Student: Every grain that starts as a monomer meets every other with the same rate constant K, and out comes a formula. I don't believe the premise. A large silica cluster in the exhaust line is a bigger target than a small one.

Lecturer: Then let's drop that one premise and keep the rest: a uniform closed volume, no wall loss, no fresh particles, and permanent sticking at every contact. Let n_k be the number density of clusters made of k monomers. My convention is that clusters of different sizes i and j collide at the rate K_ij n_i n_j per volume, and equal ones at ½ K_ii n_i². Then

dn_k/dt = ½ Σ_{i+j=k} K_ij n_i n_j − n_k Σ_j K_kj n_j.

At t = 0 there are N0 monomers per volume and nothing else. Write ν_k = n_k/N0, κ_ij = K_ij/K with K = K_11, and x = K N0 t/2. The equation becomes

dν_k/dx = Σ_{i+j=k} κ_ij ν_i ν_j − 2 ν_k Σ_j κ_kj ν_j.

Student: And where does the constant kernel come in?

Lecturer: When you add up all k. Let y = Σ ν_k be the total number divided by N0. The gain terms add to Σ_ij κ_ij ν_i ν_j and the loss terms to twice that, so

dy/dx = −Σ_ij κ_ij ν_i ν_j.

If every κ_ij is 1, the double sum is y². The equation closes on itself, and y = 1/(1+x). The loss in the k-mer equation is then 2ν_k/(1+x), and the solution is

ν_k = x^(k−1)/(1+x)^(k+1).

Student: You pulled that out of a hat.

Lecturer: Substitute it. The gain has k−1 equal terms, giving (k−1) x^(k−2)/(1+x)^(k+2). The loss is 2x^(k−1)/(1+x)^(k+2). Their difference is the derivative of ν_k, and at x = 0 only the monomer survives.

Student: Fine, but my objection stands. What is κ_ij for silica?

Lecturer: For a model of it, take neutral spheres that fuse on contact into a compact sphere, so the diameter is d i^(1/3) and the mass m i. Assume the gas is thin enough for particles to approach each other ballistically, with Maxwell velocities and no attraction. The cross-section is (π/4)(d_i + d_j)², and the mean relative speed is √(8 kB T/(π μ)), where μ is the reduced mass. Since 1/μ = (1/i + 1/j)/m, we get

K_11 = 4 d² √(π kB T/m),
κ_ij = (i^(1/3) + j^(1/3))² √(1/i + 1/j) / (4√2).

Student: So κ_12 is 1.106, not 1. Now the double sum no longer closes, and you need every ν_k before you can find y.

Lecturer: Not for the first correction. Write κ_ij = 1 + λ g_ij, where g_ij is the kernel's excess over 1, expand in λ, and set λ = 1 at the end. The sum splits:

dy/dx = −y² − λ Σ_ij g_ij ν_i ν_j.

The first part needs y alone. The second already carries a factor λ, so at first order the constant-kernel ν_k may go into it. With y = y0 + λ y1 and y0 = 1/(1+x),

dy1/dx = −2 y1/(1+x) − Σ_ij g_ij x^(i+j−2)/(1+x)^(i+j+2).

Multiply by (1+x)² and collect the y1 terms into a total derivative:

d[(1+x)² y1]/dx = −Σ_ij g_ij x^(i+j−2)/(1+x)^(i+j).

Student: An infinite set of integrals.

Lecturer: All of one kind. Put p = x/(1+x), so that dp = dx/(1+x)². Each term becomes g_ij p^(i+j−2) dp, and its integral from 0 is g_ij p^(i+j−1)/(i+j−1). Since y1 = 0 at the start, and 1/(1+x) = 1−p,

y ≈ (1 − D)/(1+x),
D = (1−p) Σ_ij g_ij p^(i+j−1)/(i+j−1).

D is the fraction by which the total number falls below the constant-kernel result, to first order in g.

Student: Let me test it at early times without your expansion in λ. To first order in x, monomers are 1−2x and dimers are x. The collision sum is (1−2x)² + 2κ_12 x, which is 1 − 4x + 2κ_12 x to that order. Integrating, y = 1 − x + (2 − κ_12)x².

Lecturer: And mine?

Student: g_11 is zero, so the sum starts with the pairs (1,2) and (2,1), which give g_12 p². That lowers y by g_12 x² at leading order. From 1 − x + x² it leaves 1 − x + (1 − g_12)x². The two agree, because g_12 = κ_12 − 1. But that's early. How much does it matter in the exhaust?

Lecturer: Take silica grains with an assumed diameter of 10 nm and an assumed density of 2000 kg/m³. Let the gas be at 400 K, with N0 = 10⁹ cm⁻³ and a residence time of 2 s. Then K_11 = 1.63 × 10⁻⁹ cm³/s and x = 1.63. The constant kernel leaves N0/(1+x) = 3.80 × 10⁸ cm⁻³. Summing over i and j up to 40 gives

D = 8.02 %.

The corrected total is 3.50 × 10⁸ cm⁻³. The mean cluster, which holds 1/y monomers, grows from 2.63 to 2.86.

Student: First order in g, you said. But g_ij grows without limit when a monomer meets ever larger clusters. Why should I trust the first term?

Lecturer: You needn't. We can trap the full y of this model between two curves. Start with a lower bound on the kernel. Rewrite it as

κ_ij = [2 + (i/j)^(1/3) + (j/i)^(1/3)] √(i+j) (ij)^(−1/6) / (4√2).

The bracket is at least 4, and √(i+j) is at least √2 (ij)^(1/4). Hence κ_ij ≥ (ij)^(1/12) ≥ 1.

Student: So the collision sum is at least y², and y can't exceed 1/(1+x). That gives the sign of the correction. What about the other side?

Lecturer: I claim κ_ij ≤ 1 + (i+j−2)/9. At a fixed sum i+j, both the bracket and the factor (ij)^(−1/6) are largest when one partner is a monomer. So it is enough to check κ_1n ≤ 1 + (n−1)/9.

Student: For infinitely many n?

Lecturer: For n = 1 it is an equality, and for n from 2 to 26 direct evaluation confirms it. For n ≥ 27 we have n^(−1/3) ≤ 1/3, so

κ_1n ≤ (16/9) √(28/27) n^(2/3)/(4√2) < n^(2/3)/3 ≤ n/9 < 1 + (n−1)/9.

Student: And what does a linear bound buy us?

Lecturer: A closed equation. Coagulation conserves the monomer content when the kernel has a linear bound like this one, so Σ k ν_k = 1. Then Σ_ij (i+j−2) ν_i ν_j = 2y − 2y². With u = 1/y, the rate equation gives

1 ≤ du/dx ≤ 7/9 + 2u/9.

Integrating from u = 1 yields

1 + x ≤ u ≤ 1 + (9/2)(e^(2x/9) − 1).

At our x, the full drop of y below 1/(1+x) therefore lies between 0 and 11.3 %. The first-order value of 8.02 % lies inside that interval.

The first-order drop stays below the upper bound as both grow from zero, and the gap between them widens with time. The curves show D and the bound on the full drop, each as a percentage of the constant-kernel total, against residence time, with the grain diameter held at 10 nm, the density at 2000 kg/m³, the gas at 400 K and N0 at 10⁹ cm⁻³.

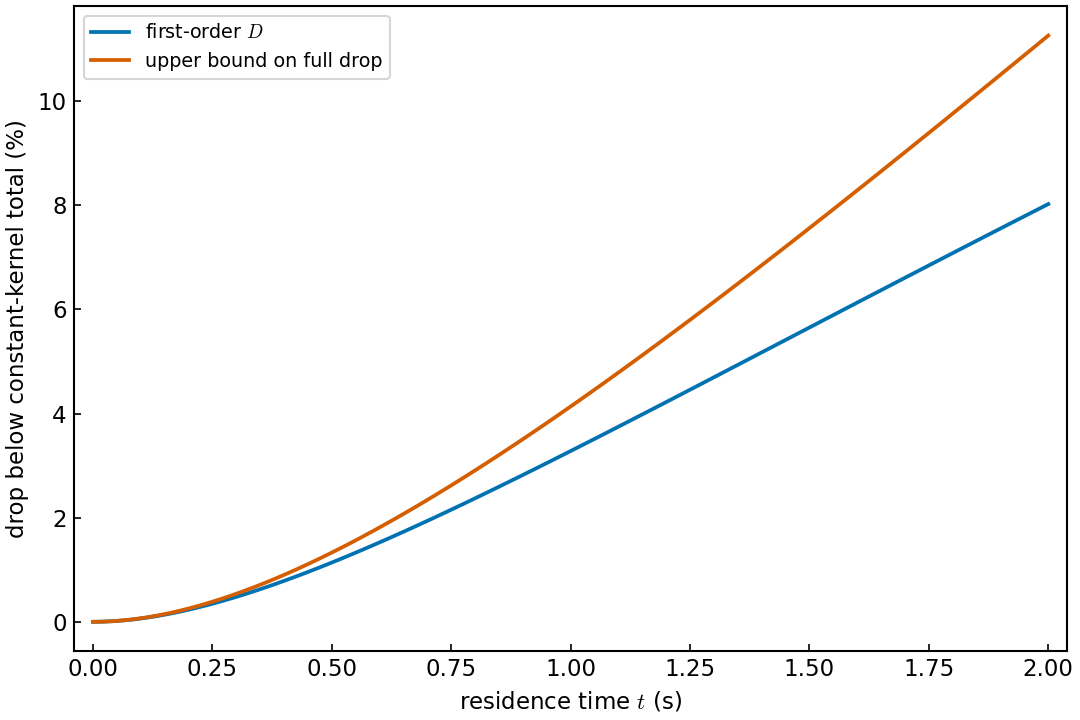

Student: Does the bound also cover the terms you cut from the infinite sum?

Lecturer: Yes. Every omitted pair has a sum s = i+j of at least 42, and g_ij ≤ (s−2)/9. There are s−1 ordered pairs for each s, which cancels the denominator. The omitted part of D is at most (1−p)/9 times the sum of (s−2) p^(s−1) over those s, which here is 1.4 × 10⁻⁶ %.

Student: One last try. You chose K = K_11. Let me choose a slightly larger constant, and your correction disappears.

Lecturer: At one moment, yes. Replace K by (1+a)K in the constant-kernel formula. To first order in a, the total falls by the fraction a x/(1+x) = a p. To copy the size-dependent kernel you need a = D/p. For small p that is g_12 p at leading order, which starts at zero, while at our residence time it is 13.0 %.

Student: And earlier in the pipe?

Lecturer: At 0.5 s, x = 0.407 and D = 1.14 %, so a = 3.94 %. The constant that matches the later total is larger than the one that matches the earlier total. A single retuned K can't reproduce both first-order values.

Student: So my bigger targets do speed things up, and here they remove a further 8.02 % of the particles that the constant kernel would have left.

Lecturer: To first order, for this model of fusing, ballistic spheres. The assumption entered where Σ_ij κ_ij ν_i ν_j became y², and D is the first correction from restoring κ_ij.